\section*{Digital etching of a nanowire: the curvature correction}

\textbf{Premises.} The wire is a long circular cylinder of semiconductor. One cycle has two steps: oxidation grows a uniform shell of radial thickness $L$, then a strip removes all of the oxide and no semiconductor. The thickness $L$ is the same in every cycle. The ratio $B>0$ is the volume of oxide formed per volume of semiconductor consumed. All oxide stays on the wire until the strip, and nothing expands along the axis. Cross-sectional areas therefore obey the ratio $B$ as well. The radius before a cycle is $r_0$, and $s$ is the radius lost in that cycle, counted positive.

\subsection*{Problem 1. Flat surface}
A flat surface grows oxide of thickness $L$ with no lateral expansion. Find the consumed depth $s_\infty$ and the rise of the outer surface.

\textbf{Solution.} An area $A$ carries the oxide volume $AL$ and has lost the semiconductor volume $As_\infty$. The definition of $B$ gives $AL=BAs_\infty$, so
\begin{equation}
s_\infty=\frac{L}{B}.
\end{equation}
The oxide extends from depth $s_\infty$ to height $L-s_\infty$ above the original surface. The rise is
\begin{equation}
L-s_\infty=L\left(1-\frac1B\right),
\end{equation}
which is positive for $B>1$ and negative for $B<1$.

\subsection*{Problem 2. Area balance on the wire}
Write the balance between oxide and consumed semiconductor for a wire of radius $r_0$, and express it through the mean radii of the two rings.

\textbf{Solution.} After oxidation the core has radius $r_0-s$ and the oxide has outer radius $r_0-s+L$. The two ring areas are
\begin{align}
A_{\mathrm{ox}}&=\pi\left[(r_0-s+L)^2-(r_0-s)^2\right]=2\pi L\left(r_0-s+\frac L2\right),\\
A_{\mathrm{sc}}&=\pi\left[r_0^2-(r_0-s)^2\right]=2\pi s\left(r_0-\frac s2\right).
\end{align}
Each area is thickness times mean circumference. The condition $A_{\mathrm{ox}}=BA_{\mathrm{sc}}$ reads
\begin{equation}
L\left(r_0-s+\frac L2\right)=Bs\left(r_0-\frac s2\right).
\end{equation}
The mean radius of the oxide ring exceeds that of the consumed ring by $(L-s)/2$. Division by $B(r_0-s/2)$ gives
\begin{equation}
s=\frac LB\left[1+\frac{L-s}{2r_0-s}\right].
\end{equation}
The bracket is the effect of curvature, and it tends to 1 as $r_0\to\infty$ at fixed $L$ and $B$.

\subsection*{Problem 3. Closed form for one cycle}
Solve the balance for $s$. State which root applies and when some core survives.

\textbf{Solution.} Multiply the area balance by 2 and collect powers of $s$:
\begin{equation}
Bs^2-2(Br_0+L)s+L(2r_0+L)=0.
\end{equation}
A quarter of the discriminant is
\begin{equation}
(Br_0+L)^2-BL(2r_0+L)=B^2r_0^2-(B-1)L^2 .
\end{equation}
The root with the plus sign exceeds $r_0$ and would consume more than the whole wire. The other root is
\begin{equation}
s=r_0+\frac LB-\sqrt{r_0^2-\frac{(B-1)L^2}{B^2}} .
\end{equation}
The core radius after the strip is
\begin{equation}
r_1=r_0-s=\sqrt{r_0^2-\frac{(B-1)L^2}{B^2}}-\frac LB .
\end{equation}
It is positive if the radicand exceeds $L^2/B^2$, that is, if
\begin{equation}
r_0>\frac{L}{\sqrt B}.
\end{equation}
At equality the shell $L$ has used up the wire. For $B=1$ the closed form gives $s=L$ at every radius that meets this condition: the oxide then fills exactly the ring it consumed.

\subsection*{Problem 4. First-order curvature correction}
Expand $s$ for $L\ll r_0$ at fixed $B$. Find the diameter loss per cycle and the first term left out.

\textbf{Solution.} Put $q=(B-1)L^2/(B^2r_0^2)$. With $\sqrt{1-q}=1-q/2-q^2/8-\dots$ the closed form becomes
\begin{equation}
s=\frac LB+\frac{r_0q}{2}+\frac{r_0q^2}{8}+\dots
\end{equation}
Factoring out $L/B$ gives
\begin{equation}
s=\frac LB\left[1+\frac{L}{2r_0}\left(1-\frac1B\right)+\frac{(B-1)^2}{8B^3}\left(\frac{L}{r_0}\right)^3+\dots\right].
\end{equation}
The bracket has no term in $(L/r_0)^2$. To first order in $L/r_0$,
\begin{equation}
\boxed{\,s\simeq\frac LB\left[1+\frac{L}{2r_0}\left(1-\frac1B\right)\right],\qquad \Delta D=-2s\,}
\end{equation}
where $D$ is the diameter. The mean-radius form of Problem 2 gives the same correction: inserting $s\simeq L/B$ on its right-hand side turns $(L-s)/(2r_0-s)$ into $L(1-1/B)/(2r_0)$ at leading order.

The sign follows from the position of the oxide. For $B>1$ the oxide ring has a larger mean circumference than the consumed ring, so the area balance requires a consumed depth $s$ greater than the flat value $L/B$. For $B<1$ the correction is negative.

The plot below shows the radius loss in one cycle, divided by the flat value $L/B$, against $L/r_0$ for the fixed volume ratios $B=2$ and $B=1/2$. The loss rises above the flat rule for $B=2$ and falls below it for $B=1/2$. The first-order line stays close to the closed form for $B=2$, while for $B=1/2$ it drops visibly below the closed form as $L/r_0$ grows.

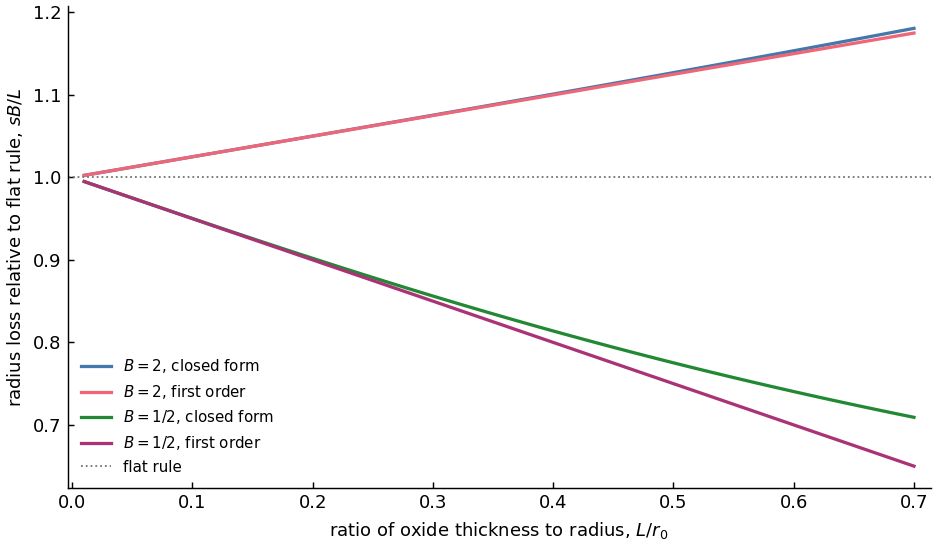

\subsection*{Problem 5. Repeated cycles, forward and backward}
Let $r_k$ be the radius after $k$ cycles. Find $r_{k+1}$ from $r_k$, and the radius $r_k$ needed to reach a prescribed $r_{k+1}$.

\textbf{Solution.} The strip leaves a bare cylinder, so Problem 3 applies again with $r_k$ in place of $r_0$:
\begin{equation}
r_{k+1}=\sqrt{r_k^2-\frac{(B-1)L^2}{B^2}}-\frac LB,\qquad r_k>\frac{L}{\sqrt B}.
\end{equation}
Move $L/B$ to the left, square, and solve for $r_k$:
\begin{equation}
r_k=\sqrt{r_{k+1}^2+\frac{2L}{B}\,r_{k+1}+\frac{L^2}{B}} .
\end{equation}
The backward step turns a target radius into a starting radius without a search. In the first-order formula, too, the current radius $r_k$ replaces $r_0$ in each cycle. For $B>1$ the loss per cycle therefore grows as the wire thins.

\subsection*{Problem 6. Accumulated excess}
Compare $N$ cycles on the wire with the flat rule $r_0-NL/B$. Take $L\to0$ with $NL/B$ fixed and smaller than $r_0$.

\textbf{Solution.} By Problem 4, cycle $k+1$ removes more than $L/B$ by
\begin{equation}
\frac{L^2}{2Br_k}\left(1-\frac1B\right)
\end{equation}
at leading order. The number of cycles grows as $1/L$, so the summed excess is of order $L$. Within the sum, $r_k$ may then be replaced by $r_0-kL/B$ at leading order. The sum is a Riemann sum with step $L/B$:
\begin{equation}
\sum_{k=0}^{N-1}\frac{L/B}{r_0-kL/B}\;\to\;\int_0^{NL/B}\frac{dx}{r_0-x}=\ln\frac{r_0}{r_0-NL/B}.
\end{equation}
The diameter after $N$ cycles thus lies below the flat rule by
\begin{equation}
\delta D_N\simeq L\left(1-\frac1B\right)\ln\frac{r_0}{r_0-NL/B},
\end{equation}
where a negative value means above.

\subsection*{Problem 7. InP nanowire after plasma-damage removal}
A model InP nanowire leaves the plasma with a diameter of 40 nm. A damaged skin of radial thickness 5 nm is removed first, and the cycles start on the remaining core. Each cycle forms an assumed oxide thickness $L=2$ nm with an assumed volume ratio $B=1.6$. The results below belong to this model.

(a) Find the diameter loss in the first cycle. (b) Find the diameter after five cycles. (c) Which diameter after damage removal would lead to 18 nm after five cycles?

\textbf{Solution.} (a) The skin is lost on both sides of the wire, so the starting radius is
\begin{equation}
r_0=\frac{40\ \mathrm{nm}}{2}-5\ \mathrm{nm}=15\ \mathrm{nm}.
\end{equation}
The flat rule gives $L/B=1.25$ nm. The relative curvature correction is
\begin{equation}
\frac{L}{2r_0}\left(1-\frac1B\right)=2.50\,\% .
\end{equation}
Hence $s=1.28125$ nm from the first-order formula, against 1.28128 nm from the closed form. The diameter falls by
\begin{equation}
2s=2.56\ \mathrm{nm}
\end{equation}
in the first cycle.

(b) Each cycle starts from the radius left by the previous one. The table gives diameters in nm. The first-order column uses the boxed formula with the current radius, and the last column uses the closed recursion of Problem 5.

\begin{center}
\begin{tabular}{cccc}
cycles & flat rule & first order & closed form\\ \hline
0 & 30.000 & 30.000 & 30.000\\
1 & 27.500 & 27.438 & 27.437\\
2 & 25.000 & 24.869 & 24.869\\
3 & 22.500 & 22.294 & 22.294\\
4 & 20.000 & 19.710 & 19.709\\
5 & 17.500 & 17.115 & 17.114
\end{tabular}
\end{center}

Before the fifth cycle the radius is 9.85 nm. This exceeds $L/\sqrt B=1.58$ nm, so a core survives all five cycles. After them the diameter lies 0.386 nm below the flat rule. The logarithm of Problem 6 gives 0.404 nm for this difference.

(c) Start from the target radius of 9 nm and apply the backward step five times. The radii before the fifth, fourth, third, second and first cycle are 10.296, 11.586, 12.873, 14.156 and 15.436 nm. The required diameter after damage removal is therefore
\begin{equation}
D=30.87\ \mathrm{nm}.
\end{equation}
The flat rule would ask for 30.50 nm, which is too thin a start: the extra loss due to curvature would carry the wire below its target.